\section*{Group Born--Oppenheimer Hamiltonian and residual field tensor}

\subsection*{Premises and notation}

The nuclei of a molecule are described by Cartesian coordinates $R=(R_1,\dots,R_N)$, scaled so that all of them carry one mass $M$: a coordinate of a nucleus of mass $M_A$ is multiplied by $(M_A/M)^{1/2}$. With $\partial_a=\partial/\partial R_a$ the Hamiltonian is
\begin{equation}
H=-\frac{\hbar^2}{2M}\sum_a\partial_a^2+H_e(R).
\label{eq:H}
\end{equation}
Three premises are made, and they fix the range of validity of what follows.

(i) The electronic Hamiltonian $H_e(R)$ is Hermitian and smooth in $R$. It acts on an electronic space that does not depend on $R$ and has a finite, arbitrarily large dimension. Its eigenvalues are $E_1\le E_2\le\dots$, and brackets denote the electronic scalar product at fixed $R$.

(ii) A group $g$ is a fixed set of $n$ level indices. Throughout the region of nuclear coordinates considered, the group is separated from the excluded levels by a gap
\begin{equation}
\Delta(R)=\min_{i\in g,\;k\notin g}\,|E_k(R)-E_i(R)|>0 .
\label{eq:gap}
\end{equation}
Levels inside the group may approach one another or intersect.

(iii) Let $P(R)$ be the projector on the electronic states of the group, and let $Q=1-P$. The molecular wave function is restricted to $\Psi=P\Psi$, and the Schr\"odinger equation is projected with $P$. This restriction is the group Born--Oppenheimer approximation.

A \emph{frame} is an orthonormal basis $\phi_i(R)$, $i\in g$, of the range of $P$ that is smooth in $R$. It is called adiabatic if the $\phi_i$ are eigenvectors of $H_e$. The $\phi_i$ are collected as the columns of a matrix $\Phi$, so that $\Phi^\dagger\Phi=1$, $\Phi\Phi^\dagger=P$ and $Q\Phi=0$. The Born--Huang expansion restricted to the group is
\begin{equation}
\Psi=\sum_{i\in g}\phi_i(R)\,\chi_i(R)=\Phi\chi ,
\label{eq:BH}
\end{equation}
where $\chi$ is the column of nuclear amplitudes. The derivative coupling $F_a$ within the group, the potential matrix $E_g$ and the part $X_a$ of the derivative that leaves the group are defined by
\begin{equation}
F_a=\Phi^\dagger\partial_a\Phi,\qquad E_g=\Phi^\dagger H_e\Phi,\qquad X_a=Q\,\partial_a\Phi .
\label{eq:defs}
\end{equation}
Thus $(F_a)_{ij}=\langle\phi_i|\partial_a\phi_j\rangle$, with no factor of the imaginary unit. Two further $n\times n$ matrices are
\begin{equation}
T_{ab}=X_a^\dagger X_b,\qquad (T_{ab})_{ij}=\langle\partial_a\phi_i|Q|\partial_b\phi_j\rangle,\qquad W=\sum_aT_{aa}.
\label{eq:T}
\end{equation}
The covariant derivative is $D_a=\partial_a+F_a$. The norm of a matrix is the Frobenius norm, $\|A\|^2=\mathrm{tr}\,A^\dagger A$.

\subsection*{Statement}

\textbf{1. Group Hamiltonian.} In any frame the nuclear amplitudes obey $i\hbar\,\partial\chi/\partial t=H_g\chi$, with
\begin{equation}
H_g=-\frac{\hbar^2}{2M}\sum_a(\partial_a+F_a)^2+E_g+\frac{\hbar^2}{2M}\,W .
\label{eq:Hg}
\end{equation}
The matrix $W_{ij}=\sum_a\langle\partial_a\phi_i|Q|\partial_a\phi_j\rangle$ is Hermitian and positive semidefinite.

\textbf{2. Residual field tensor.} The field tensor of the group,
\begin{equation}
C_{ab}=[D_a,D_b]=\partial_aF_b-\partial_bF_a+[F_a,F_b],
\label{eq:Cdef}
\end{equation}
is determined by the couplings to the excluded states:
\begin{equation}
(C_{ab})_{ij}=\langle\partial_a\phi_i|Q|\partial_b\phi_j\rangle-\langle\partial_b\phi_i|Q|\partial_a\phi_j\rangle ,
\qquad\text{that is,}\qquad C_{ab}=T_{ab}-T_{ba}.
\label{eq:C}
\end{equation}

\textbf{3. Dependence on the gap.} At a point where the $\phi_i$ are eigenvectors of $H_e$, and with $\phi_k$, $k\notin g$, the excluded orthonormal eigenvectors,
\begin{equation}
(T_{ab})_{ij}=\sum_{k\notin g}\frac{\langle\phi_i|\partial_aH_e|\phi_k\rangle\langle\phi_k|\partial_bH_e|\phi_j\rangle}{(E_k-E_i)(E_k-E_j)} .
\label{eq:sos}
\end{equation}
With the coupling strengths $L_a=\|Q(\partial_aH_e)P\|$, the bounds
\begin{equation}
\mathrm{tr}\,W\le\frac{1}{\Delta^2}\sum_aL_a^2,\qquad \|C_{ab}\|\le\frac{2L_aL_b}{\Delta^2}
\label{eq:bounds}
\end{equation}
hold in every frame. At fixed $L_a$, both $W$ and $C_{ab}$ are therefore of order $1/\Delta^2$, whatever the spacings inside the group.

\textbf{4. Removable and residual coupling.} Let a ball centred on $R_0$ lie in the region and be covered by a frame. Then the ball has a frame in which
\begin{equation}
F_a(R_0+\xi)=\int_0^1 s\sum_b\xi_b\,C_{ba}(R_0+s\xi)\,ds .
\label{eq:radial}
\end{equation}
A diabatic frame, meaning one with $F_a=0$ for all $a$ throughout the ball, exists precisely when all $C_{ab}$ vanish in the ball.

\subsection*{Proof}

\paragraph{Step 1: frames exist, also at intersections inside the group.}
By premise (ii), at any point $R_0$ there is a contour $\Gamma$ in the complex plane, made of one or several loops, that encircles the levels of the group once in the positive sense and encloses no other level. The eigenvalues are continuous in $R$, so the same contour serves in a neighbourhood of $R_0$. The spectral decomposition of $H_e$ and the residue theorem give
\begin{equation}
P(R)=\frac{1}{2\pi i}\oint_\Gamma\bigl(z-H_e(R)\bigr)^{-1}dz .
\label{eq:riesz}
\end{equation}
No eigenvalue lies on $\Gamma$, so the integrand is smooth in $R$, and so is $P$. Let the columns of $\Phi_0$ be an orthonormal basis of the group at $R_0$. The matrix $\Phi_0^\dagger P\Phi_0$ equals the unit matrix at $R_0$ and is positive definite nearby. Hence $\Phi=P\Phi_0(\Phi_0^\dagger P\Phi_0)^{-1/2}$ is smooth, lies in the range of $P$ and satisfies $\Phi^\dagger\Phi=1$. It is a frame near $R_0$, and its construction makes no use of the spacings inside the group.

\paragraph{Step 2: an identity for second derivatives.}
Differentiating $\Phi^\dagger\Phi=1$ gives $(\partial_a\Phi)^\dagger\Phi+\Phi^\dagger\partial_a\Phi=0$, so the coupling is anti-Hermitian:
\begin{equation}
F_a^\dagger=-F_a .
\label{eq:anti}
\end{equation}
Inserting $1=\Phi\Phi^\dagger+Q$ in front of $\partial_a\Phi$ splits the derivative into a part inside the group and a part outside it,
\begin{equation}
\partial_a\Phi=\Phi F_a+X_a,\qquad \Phi^\dagger X_a=0 .
\label{eq:split}
\end{equation}
The two parts are orthogonal, so the cross terms drop out of a product of two derivatives. With \eqref{eq:anti},
\begin{equation}
(\partial_a\Phi)^\dagger\partial_b\Phi=F_a^\dagger F_b+X_a^\dagger X_b=-F_aF_b+T_{ab}.
\label{eq:overlap}
\end{equation}
The product rule applied to the definition of $F_b$ gives $\partial_aF_b=(\partial_a\Phi)^\dagger\partial_b\Phi+\Phi^\dagger\partial_a\partial_b\Phi$. Solving for the last term and using \eqref{eq:overlap} yields
\begin{equation}
\Phi^\dagger\partial_a\partial_b\Phi=\partial_aF_b+F_aF_b-T_{ab}.
\label{eq:master}
\end{equation}
The terms of this identity with $a=b$ give the Hamiltonian, and its antisymmetric part gives the field tensor.

\paragraph{Step 3: projection of the Hamiltonian.}
Insert \eqref{eq:BH} in $i\hbar\,\partial\Psi/\partial t=H\Psi$ and multiply from the left by $\Phi^\dagger$, which is the projection of premise (iii). The frame does not depend on time, so $i\hbar\,\partial\chi/\partial t=\Phi^\dagger H(\Phi\chi)$, and the right side defines $H_g\chi$. The electronic term is $\Phi^\dagger H_e\Phi\chi=E_g\chi$. For the kinetic term the product rule gives
\begin{equation}
\partial_a^2(\Phi\chi)=\Phi\,\partial_a^2\chi+2(\partial_a\Phi)\,\partial_a\chi+(\partial_a^2\Phi)\chi .
\label{eq:leibniz}
\end{equation}
Multiplying by $\Phi^\dagger$ and using \eqref{eq:master} with $b=a$ turns this into
\begin{equation}
\Phi^\dagger\partial_a^2(\Phi\chi)=\partial_a^2\chi+2F_a\partial_a\chi+\bigl[(\partial_aF_a)+F_a^2-T_{aa}\bigr]\chi .
\label{eq:kin}
\end{equation}
The square of the covariant derivative, in which $\partial_a$ acts on everything to its right, is
\begin{equation}
D_a^2\chi=(\partial_a+F_a)(\partial_a\chi+F_a\chi)=\partial_a^2\chi+2F_a\partial_a\chi+\bigl[(\partial_aF_a)+F_a^2\bigr]\chi .
\label{eq:square}
\end{equation}
Comparison shows that $\Phi^\dagger\partial_a^2(\Phi\chi)=(D_a^2-T_{aa})\chi$. Summing over $a$, multiplying by $-\hbar^2/2M$ and adding $E_g\chi$ gives \eqref{eq:Hg}, with a plus sign in front of $W$.

Each $T_{aa}=X_a^\dagger X_a$ is Hermitian, and $\chi^\dagger W\chi=\sum_a\|X_a\chi\|^2\ge0$ for any column $\chi$. This completes statement 1. The meaning of $W$ follows from \eqref{eq:split}: since $\partial_a\Psi=\Phi D_a\chi+X_a\chi$ with orthogonal parts,
\begin{equation}
\sum_a\|\partial_a\Psi\|^2=\sum_a\|D_a\chi\|^2+\chi^\dagger W\chi .
\label{eq:density}
\end{equation}
The last term of \eqref{eq:Hg} is thus the nuclear kinetic energy carried by the part of the gradient of $\Psi$ that points out of the group.

The term that premise (iii) discards is obtained by multiplying \eqref{eq:leibniz} by $Q$ instead of $\Phi^\dagger$. Because $Q\Phi=0$ and $Q$ commutes with $H_e$, it is
\begin{equation}
QH(\Phi\chi)=-\frac{\hbar^2}{2M}\sum_a\bigl[2X_a\partial_a\chi+Q(\partial_a^2\Phi)\chi\bigr].
\label{eq:discard}
\end{equation}
A solution of the group equation solves the full Schr\"odinger equation when this expression vanishes.

\paragraph{Step 4: the field tensor.}
Acting on a column $\chi$,
\begin{equation}
D_aD_b\chi=\partial_a\partial_b\chi+F_b\partial_a\chi+F_a\partial_b\chi+\bigl[(\partial_aF_b)+F_aF_b\bigr]\chi .
\label{eq:DD}
\end{equation}
The first three terms are symmetric in $a$ and $b$ and cancel in the commutator, which leaves the matrix written in \eqref{eq:Cdef}. The left side of \eqref{eq:master} is also symmetric in $a$ and $b$, because the frame is smooth. Subtracting from \eqref{eq:master} the same equation with $a$ and $b$ exchanged therefore gives
\begin{equation}
0=\partial_aF_b-\partial_bF_a+[F_a,F_b]-(T_{ab}-T_{ba}),
\label{eq:antisym}
\end{equation}
which is statement 2. Since $T_{ab}^\dagger=T_{ba}$, each $C_{ab}$ is anti-Hermitian.

\paragraph{Step 5: change of frame.}
Any two frames are related by $\Phi'=\Phi S$, with $S(R)$ a smooth unitary $n\times n$ matrix, and the same $\Psi$ has the amplitudes $\chi'=S^\dagger\chi$. From $\partial_a\Phi'=(\partial_a\Phi)S+\Phi\,\partial_aS$ and $Q\Phi=0$ it follows that
\begin{equation}
F_a'=S^\dagger F_aS+S^\dagger\partial_aS,\qquad X_a'=X_aS .
\label{eq:gauge}
\end{equation}
The first relation is equivalent to the operator equation $D_a'=S^\dagger D_aS$. Consequently
\begin{equation}
T_{ab}'=S^\dagger T_{ab}S,\qquad C_{ab}'=S^\dagger C_{ab}S,\qquad H_g'=S^\dagger H_gS .
\label{eq:cov}
\end{equation}
The eigenvalues of $W$ and the norm of $C_{ab}$ are thus the same in all frames, whereas the norm of $F_a$ can be changed through the term $S^\dagger\partial_aS$.

\paragraph{Step 6: the gap.}
The range of $P$ is invariant under $H_e$, so $H_e\Phi=\Phi E_g$ in any frame. Differentiation gives
\begin{equation}
(\partial_aH_e)\Phi+H_e\,\partial_a\Phi=(\partial_a\Phi)E_g+\Phi\,\partial_aE_g .
\label{eq:diffeig}
\end{equation}
Multiply by $Q$, which commutes with $H_e$ and annihilates the last term:
\begin{equation}
X_aE_g-H_eX_a=Q(\partial_aH_e)\Phi .
\label{eq:sylv}
\end{equation}
At a chosen point a constant unitary $S$ makes $E_g$ diagonal, so the following step needs no derivative of an individual eigenvector. The scalar product of column $j$ of \eqref{eq:sylv} with an excluded eigenvector $\phi_k$ gives
\begin{equation}
\langle\phi_k|\partial_a\phi_j\rangle=\frac{\langle\phi_k|\partial_aH_e|\phi_j\rangle}{E_j-E_k},\qquad j\in g,\quad k\notin g .
\label{eq:offdiag}
\end{equation}
Inserting $Q=\sum_{k\notin g}|\phi_k\rangle\langle\phi_k|$ in \eqref{eq:T} and using \eqref{eq:offdiag} for both factors gives \eqref{eq:sos}.

By \eqref{eq:gap}, each denominator in \eqref{eq:offdiag} has a modulus of at least $\Delta$. Summing the squared moduli over $j$ and $k$ gives $\|X_a\|\le L_a/\Delta$. Now $\mathrm{tr}\,W=\sum_a\|X_a\|^2$, and the triangle inequality together with the submultiplicativity of the Frobenius norm gives $\|C_{ab}\|\le2\|X_a\|\,\|X_b\|$. These are the bounds \eqref{eq:bounds}. By \eqref{eq:cov} they hold in every frame, which proves statement 3.

The coupling inside the group depends on different denominators. In an adiabatic frame, multiplying \eqref{eq:diffeig} by $\Phi^\dagger$ gives
\begin{equation}
(F_a)_{ij}=\frac{\langle\phi_i|\partial_aH_e|\phi_j\rangle}{E_j-E_i},\qquad i,j\in g,\quad E_i\ne E_j .
\label{eq:internal}
\end{equation}
This diverges on approach to an intersection inside the group if the numerator tends to a nonzero value. By \eqref{eq:bounds}, $W$ and $C_{ab}$ remain bounded there.

\paragraph{Step 7: the coupling that remains.}
Place the origin at $R_0$. Along each ray solve
\begin{equation}
\frac{d}{ds}S(s\xi)=-\sum_b\xi_bF_b(s\xi)\,S(s\xi),\qquad S(0)=1 .
\label{eq:transport}
\end{equation}
Rescaling $\xi$ rescales the parameter $s$ along the same ray, so this defines one matrix $S$ at each point of the ball. It is unitary because the coefficient matrix is anti-Hermitian, and it is smooth because the solution of a linear differential equation depends smoothly on the parameters of its coefficients. At $s=1$, equation \eqref{eq:transport} reads $\sum_b\xi_b(\partial_bS+F_bS)=0$. By \eqref{eq:gauge} the new frame, whose primes are now dropped, satisfies
\begin{equation}
\sum_b\xi_bF_b(\xi)=0,\qquad\text{and hence}\qquad \sum_b\xi_b\,\partial_aF_b=-F_a .
\label{eq:radcond}
\end{equation}
Contract $C_{ba}$ with $\xi_b$. The commutator term vanishes by the first relation, and the second relation gives
\begin{equation}
\sum_b\xi_bC_{ba}=\sum_b\xi_b\,\partial_bF_a+F_a .
\label{eq:contract}
\end{equation}
Evaluated at the point $s\xi$, the right side is $d[sF_a(s\xi)]/ds$ and the left side is $s\sum_b\xi_bC_{ba}(s\xi)$. Integration from $s=0$ to $s=1$ gives \eqref{eq:radial}.

If all $C_{ab}$ vanish in the ball, \eqref{eq:radial} gives $F_a=0$. Conversely, if some frame has $F_a=0$ throughout the ball, then $C_{ab}=0$ in that frame by \eqref{eq:Cdef}, and in every frame by \eqref{eq:cov}. This proves statement 4.

\subsection*{Consequences}

Combining \eqref{eq:radial} with \eqref{eq:bounds} and $\int_0^1s\,ds=1/2$ bounds the coupling in the frame of step 7:
\begin{equation}
\|F_a(R_0+\xi)\|\le\sum_b|\xi_b|\,\max\frac{L_aL_b}{\Delta^2},
\label{eq:Fbound}
\end{equation}
where the maximum is taken along the segment from $R_0$ to $R_0+\xi$. The divergent coupling \eqref{eq:internal} can therefore be reduced, by a change of frame, to a remainder of order $1/\Delta^2$ at fixed $L_a$ and $\xi$. The price is that $E_g$ need not be diagonal in the new frame.

If the group is the whole electronic space, then $Q=0$, so $W=0$ and $C_{ab}=0$. Equation \eqref{eq:Hg} becomes the complete set of Born--Huang equations, and \eqref{eq:C} becomes the curl condition $\partial_aF_b-\partial_bF_a+[F_a,F_b]=0$.

If the group is a single state $\phi$, then $F_a$ is an imaginary number and the commutator vanishes. Equation \eqref{eq:overlap} gives
\begin{equation}
W=\sum_a\bigl(\langle\partial_a\phi|\partial_a\phi\rangle-|F_a|^2\bigr),\qquad C_{ab}=2i\,\mathrm{Im}\langle\partial_a\phi|\partial_b\phi\rangle .
\label{eq:single}
\end{equation}
In this case $\hbar^2W/2M$ is the diagonal Born--Oppenheimer correction, and $iC_{ab}$ is the Berry curvature of the connection $iF_a$.

\subsection*{Illustration: an $E_{1g}$ pair below an $E_{2g}$ pair}

\paragraph{Model.}
A four-state model of the benzene cation is defined as follows. The symmetry is taken to be $D_{6h}$. The group is an $E_{1g}$ pair, and the excluded states are an $E_{2g}$ pair lying higher by $\Delta_0$ at the symmetric geometry. Two pairs of vibrational coordinates are kept: $(x,y)$ of symmetry $e_{2g}$, and $(u,v)$ of symmetry $e_{1g}$. All parameters are assumed, and the results are those of the model.

The four coordinates are given a common frequency $\omega$ and are made dimensionless by the factor $(M\omega/\hbar)^{1/2}$. Derivatives now refer to these coordinates, so $\hbar^2/2M$ is replaced by $\hbar\omega/2$, and the last term of \eqref{eq:Hg} is $U=\tfrac12\hbar\omega W$. The harmonic potential is a multiple of the electronic unit matrix. It changes neither $P$ nor the gap and is left out of $H_e$. In $2\times2$ blocks, with the Pauli matrices $\sigma_x$ and $\sigma_z$,
\begin{equation}
H_e=\begin{pmatrix}h&\lambda B^{\mathsf T}\\ \lambda B&\Delta_0\mathbf 1\end{pmatrix},\qquad
h=\kappa(x\sigma_z+y\sigma_x),\qquad B=u\mathbf 1+vJ,\qquad
J=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.
\label{eq:model}
\end{equation}
Here $\kappa$ is the Jahn--Teller constant of the group and $\lambda$ couples the group to the excluded pair. The assumed values are $\Delta_0$ = 2.5 eV, $\kappa$ = 0.15 eV, $\lambda$ = 0.2 eV and $\hbar\omega$ = 0.1 eV.

The sixfold rotation acts as $e^{\eta J}$ on the $E_{1g}$ pair and on $(u,v)$, and as $e^{2\eta J}$ on the $E_{2g}$ pair and on $(x,y)$, with $\eta=\pi/3$. A twofold rotation about an axis in the ring plane acts as $\sigma_z$ on each pair, and the inversion acts as the unit matrix. The model has this symmetry: $e^{\eta J}he^{-\eta J}$ is $h$ with $(x,y)$ rotated by $2\eta$, the block $e^{2\eta J}Be^{-\eta J}$ is $B$ with $(u,v)$ rotated by $\eta$, and conjugation with $\sigma_z$ reverses $y$ and $v$.

\paragraph{The plane of the conical intersection.}
Set $u=v=0$ and $x+iy=re^{i\alpha}$, with $\kappa r<\Delta_0$. The levels of the group are $\pm\kappa r$, and the gap is $\Delta=\Delta_0-\kappa r$. The adiabatic states are the columns of $e^{\alpha J/2}$, which form a frame in any sector around $r=0$ that is smaller than the full plane. In this frame $F_\alpha=J/2$, so the coupling per unit arc length has the magnitude $1/(2r)$ and diverges at the intersection.

Now take the frame that coincides on this plane with the first two basis vectors. In it $E_g=h$ and $F_x=F_y=0$. The derivatives $\partial_xH_e$ and $\partial_yH_e$ map the group into itself, so $X_x=X_y=0$. For the other two coordinates, \eqref{eq:sylv} becomes $X_a(h-\Delta_0)=\lambda\,\partial_aB$, where $X_a$ now stands for its lower block. With $K=(\Delta_0-h)^{-1}$,
\begin{equation}
X_u=-\lambda K,\qquad X_v=-\lambda JK,\qquad T_{uu}=T_{vv}=\lambda^2K^2,\qquad T_{uv}=-T_{vu}=\lambda^2KJK .
\label{eq:Xmodel}
\end{equation}
A symmetric $2\times2$ matrix obeys $KJK=(\det K)J$, and here $\det K=1/(\Delta_0^2-\kappa^2r^2)$. Hence the field tensor, and the eigenvalues $U_\pm$ of $U=\hbar\omega\lambda^2K^2$ on the states of energy $\pm\kappa r$, are
\begin{equation}
C_{uv}=cJ,\qquad c=\frac{2\lambda^2}{\Delta_0^2-\kappa^2r^2},\qquad U_\pm=\frac{\hbar\omega\lambda^2}{(\Delta_0\mp\kappa r)^2}.
\label{eq:plane1}
\end{equation}
The assumed parameters give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$r$ & $1/(2r)$ & $U_-$ (meV) & $U_+$ (meV) & $c$ \\
\hline
0.01 & 50 & 0.6392 & 0.6408 & 0.01280 \\
0.1 & 5 & 0.6324 & 0.6477 & 0.01280 \\
1 & 0.500 & 0.5696 & 0.7243 & 0.01285 \\
3 & 0.167 & 0.4596 & 0.9518 & 0.01323 \\
\hline
\end{tabular}
\end{center}

Over this range the adiabatic coupling changes by a factor of 300, while $c$ changes by 3.3 percent. At the intersection itself both $U_\pm$ equal 0.640 meV and $c$ equals 0.0128. There $L_u=L_v=\sqrt2\,\lambda$ and $L_x=L_y=0$. The first bound in \eqref{eq:bounds} is attained, with $\mathrm{tr}\,W=4\lambda^2/\Delta_0^2$. In the second, $\|C_{uv}\|=\sqrt2\,c$ equals 0.0181, against the bound 0.0256.

The distance $r$ from the intersection is varied in the figure, at $u=v=0$ with $\Delta_0$ = 2.5 eV, $\kappa$ = 0.15 eV and $\lambda$ = 0.2 eV, to compare the adiabatic coupling $1/(2r)$ with $\mathrm{tr}\,W$, $\|C_{uv}\|$ and their common bound $4\lambda^2/\Delta^2$ from \eqref{eq:bounds}. As $r\to0$ the adiabatic coupling diverges, while $\mathrm{tr}\,W$ and $\|C_{uv}\|$ level off. These two grow appreciably, still below the bound, only as the gap $\Delta=\Delta_0-\kappa r$ to the excluded pair shrinks towards its closing at $r$ = 16.7.

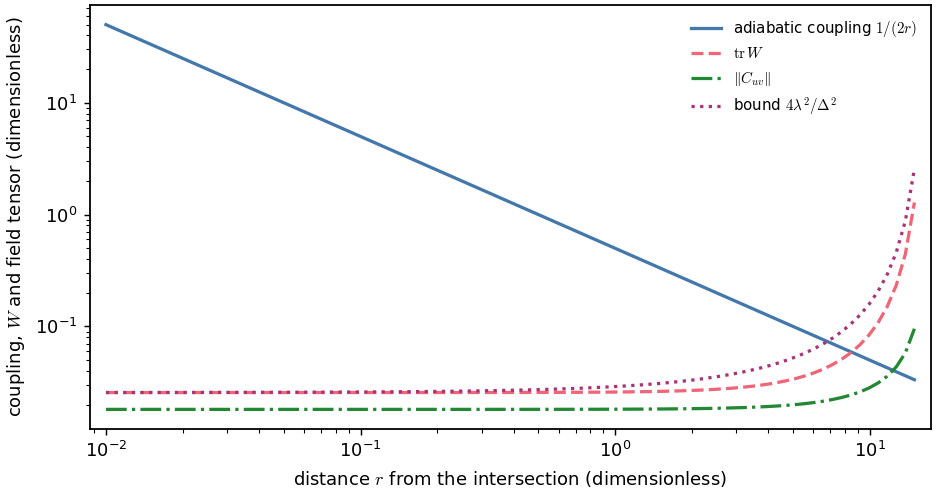

\paragraph{The plane of the coupling mode.}
Set $x=y=0$ and $u+iv=\rho e^{i\beta}$, so that $B=\rho e^{\beta J}$. The eigenvalues of \eqref{eq:model} are $(\Delta_0\pm\Omega)/2$, each doubly degenerate, and the gap is $\Omega=(\Delta_0^2+4\lambda^2\rho^2)^{1/2}$. Substitution in \eqref{eq:model} shows that the lower pair has the frame
\begin{equation}
\Phi=\begin{pmatrix}\cos\theta\,\mathbf 1\\-\sin\theta\,e^{\beta J}\end{pmatrix},\qquad \cos2\theta=\frac{\Delta_0}{\Omega},\qquad \sin2\theta=\frac{2\lambda\rho}{\Omega}.
\label{eq:frame2}
\end{equation}
From \eqref{eq:defs}, $F_\rho=0$ and $F_\beta=\sin^2\theta\,J$, so within this plane the frame satisfies \eqref{eq:radcond}. The change to polar coordinates gives $C_{\rho\beta}=\rho\,C_{uv}$. With $\sin^2\theta=(1-\Delta_0/\Omega)/2$, the definition \eqref{eq:Cdef} then yields
\begin{equation}
C_{uv}=\frac1\rho\,\frac{d\sin^2\theta}{d\rho}\,J=\frac{2\lambda^2\Delta_0}{\Omega^3}\,J .
\label{eq:plane2}
\end{equation}
At $\rho=0$ this curl of the internal coupling equals the value at $r=0$ in \eqref{eq:plane1}, which was obtained from the excluded states, as statement 2 requires.

Since $C_{uv}\ne0$, the $E_{1g}$ pair of the model has no diabatic frame in any ball around the symmetric geometry. By \eqref{eq:gauge}, removing the coupling along a circle of radius $\rho$ requires $\partial_\beta S=-F_\beta S$. After one turn this gives $S(2\pi)=e^{-\gamma J}S(0)$, so the transformed frame fails to close by the angle
\begin{equation}
\gamma=2\pi\sin^2\theta=\pi\Bigl(1-\frac{\Delta_0}{\Omega}\Bigr)=\int_0^\rho\frac{2\lambda^2\Delta_0}{(\Delta_0^2+4\lambda^2\rho'^2)^{3/2}}\,2\pi\rho'\,d\rho' ,
\label{eq:loop}
\end{equation}
which is the flux of the residual field through the disc. For $\rho$ = 1 the angle is 0.0395 rad, and its leading term in $1/\Delta_0$, namely $2\pi\lambda^2\rho^2/\Delta_0^2$, is 0.0402 rad. Doubling $\Delta_0$ at fixed $\lambda$ divides $U_\pm$ and $c$ at the symmetric geometry by 4, and it divides $\gamma$ by 3.94.